# Critical terrace width for step-flow etching by oxygen

Oxygen removes silicon atoms from a terrace and leaves surface vacancies, which diffuse to the steps. If the vacancy density in the middle of the terrace grows too high, vacancy islands nucleate there. For a terrace of width $L$ between two perfectly absorbing steps, islands are avoided when

$$L < L_c=\sqrt{\frac{8Dn_c}{G}} .$$

A model with one node between the steps gives this result, prefactor included.

## Premises and symbols

- $x$ runs across the terrace, from one step at $x=0$ to the next at $x=L$. The steps are straight and parallel, and their motion is neglected.
- $n$ is the excess vacancy density per area, measured from the equilibrium density at a step. Perfect absorption means $n=0$ at both steps.
- $G$ is the number of vacancies generated per area and time, uniform over the terrace.
- $D$ is the vacancy diffusion coefficient, independent of $n$ and $x$. Vacancies disappear at the steps alone.
- Islands nucleate once $n$ reaches the threshold $n_c$ anywhere on the terrace. Smooth step flow means here that no island nucleates.

## The one-node model

Put nodes at $x=0$, $L/2$ and $L$. The spacing is $b=L/2$. The outer nodes are the steps and have $n=0$, so the middle density $n_1$ is the one unknown.

The middle node owns the cell from $L/4$ to $3L/4$, of width $b$. Per unit length of step, this cell gains $Gb$ vacancies per time and loses $Dn_1/b$ to each side:

$$b\,\frac{dn_1}{dt}=Gb-\frac{2Dn_1}{b}.$$

In the steady state the left side vanishes, and

$$n_1=\frac{Gb^2}{2D}=\frac{GL^2}{8D}.$$

Setting $n_1=n_c$ and solving for $L$ gives $L_c$.

## Comparison with the continuous terrace

The steady diffusion equation is $D\,n''(x)+G=0$ with $n(0)=n(L)=0$. Integrating twice and fitting the two boundary values gives

$$n(x)=\frac{G}{2D}\,x(L-x)=\frac{G}{2D}\left[\frac{L^2}{4}-\left(x-\frac L2\right)^2\right].$$

The second form shows that the maximum lies at $x=L/2$ and equals $GL^2/(8D)$, the same as $n_1$.

The agreement has a simple reason. Divide the terrace into $M$ intervals of width $b=L/M$. The steady balance at node $j$ is

$$\frac{D}{b^2}\,(n_{j+1}-2n_j+n_{j-1})+G=0,\qquad n_0=n_M=0.$$

Insert $n_j=Gb^2\,j(M-j)/(2D)$. The second difference of $j(M-j)$ is $-2$, so the balance holds at every interior node. The solution is unique: the difference of two solutions has zero second difference, is therefore linear in $j$, and vanishes at both ends.

With $x=jb$, these node values are values of the continuous parabola. The node densities are therefore exact for every $M$, but the midpoint is a node when $M$ is even.

| Intervals $M$ | Interior densities in units of $GL^2/D$ | Highest node value |
|---|---|---|
| 2 | 1/8 | 1/8 |
| 3 | 1/9, 1/9 | 1/9 |
| 4 | 3/32, 1/8, 3/32 | 1/8 |

For odd $M$ the highest node value is smaller than the true peak by the factor $1-1/M^2$, because the two central nodes straddle the midpoint.

**Count the vacancies at the steps.** In the one-node model each step receives $Dn_1/b=GL/4$ from the middle cell. The strip of width $L/4$ next to the step belongs to the step node and delivers another $GL/4$ directly. The sum is $GL/2$, which equals the continuous current $D\,n'(0)$. Leaving out the strip would halve the current.

**Do not carry the agreement over to transients.** Starting from $n_1=0$, the one-node model gives

$$n_1(t)=\frac{GL^2}{8D}\left(1-e^{-8Dt/L^2}\right).$$

On the continuous terrace, deviations from the steady profile decay as modes $\sin(m\pi x/L)$, with $m=1,2,\dots$ and rates $m^2\pi^2D/L^2$. The slowest rate is $\pi^2D/L^2$, which is larger than $8D/L^2$. The two descriptions share the steady peak but not the relaxation rate.

## Numbers for a vicinal Si(111) model

Take terraces of 50 nm at 850 °C in O₂ at 10⁻⁵ Pa. The gas has an assumed temperature of 300 K. For an ideal gas in equilibrium, the Hertz–Knudsen law gives the impingement flux

$$J=\frac{p}{\sqrt{2\pi m k_BT_g}},$$

where $m$ is the mass of an O₂ molecule. The flux is 0.269 nm⁻² s⁻¹.

The model lets each reacting molecule remove two silicon atoms from the terrace:

$$\mathrm{O_2+2\,Si\rightarrow 2\,SiO(g)}.$$

With reaction probability $s$, the generation rate is $G=2sJ$. The remaining parameters are assumed for the surface temperature above:

| Quantity | Value | Origin |
|---|---|---|
| $s$ | 0.1 | assumed |
| $D$ | 10⁵ nm² s⁻¹ | assumed |
| $n_c$ | 10⁻³ nm⁻² | assumed |
| $G$ | 0.0538 nm⁻² s⁻¹ | $2sJ$ |
| $n_1$ | 1.68 × 10⁻⁴ nm⁻² | $GL^2/(8D)$ |
| $L_c$ | 122 nm | $\sqrt{8Dn_c/G}$ |

The model terrace is narrower than $L_c$, so it etches by smooth step flow. Its peak density is 0.168 of the threshold. These results belong to the assumed parameters and are not measured properties of Si(111).

Because the peak grows as $L^2$, the ratio to the threshold is $(L/L_c)^2$:

| Terrace width (nm) | Peak density divided by $n_c$ | Model outcome |
|---|---|---|
| 50 | 0.168 | smooth step flow |
| 100 | 0.672 | smooth step flow |
| 150 | 1.51 | vacancy islands |

The same criterion limits the pressure. If $s$, $D$, $n_c$ and $T_g$ stay fixed, $G$ is proportional to $p$, and the peak reaches $n_c$ at

$$p_c=p\left(\frac{L_c}{L}\right)^2 .$$

For the 50 nm terrace this is 5.95 × 10⁻⁵ Pa. Smooth step flow requires a pressure below this value.

## Variant: one step blocks vacancies

Suppose the step at $x=L$ reflects vacancies, while the step at $x=0$ still absorbs them. One unknown density again suffices. Put nodes at $x=0$ and $x=L$. The blocking node owns the half-cell from $L/2$ to $L$ and loses vacancies to one side:

$$\frac{GL}{2}=\frac{Dn_L}{L}\quad\Rightarrow\quad n_L=\frac{GL^2}{2D}.$$

The continuous solution with $n(0)=0$ and $n'(L)=0$ is $n(x)=Gx(2L-x)/(2D)$. Its maximum lies at the blocking step and has the same value $n_L$.

The peak is four times that of the terrace with two absorbing steps, so the critical width is halved:

$$L_c^{\text{block}}=\sqrt{\frac{2Dn_c}{G}}=\frac{L_c}{2}.$$

With the parameters above it is 61.0 nm. The 50 nm terrace still etches smoothly, whereas the 100 nm terrace now forms islands. Before using the factor 8, check that both steps absorb.

The peak density reaches the nucleation threshold at a terrace width of 61.0 nm if one step blocks vacancies, but only at 122 nm if both steps absorb. The curves show the steady peak density divided by $n_c$ against $L$, with $G$ = 0.0538 nm⁻² s⁻¹, $D$ = 10⁵ nm² s⁻¹ and $n_c$ = 10⁻³ nm⁻² held fixed. Between the two critical widths, the type of step alone decides whether islands form.

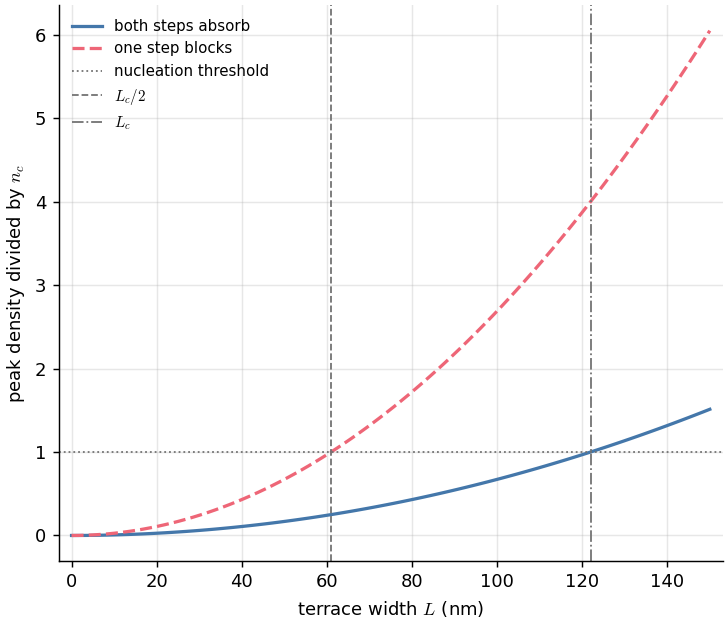

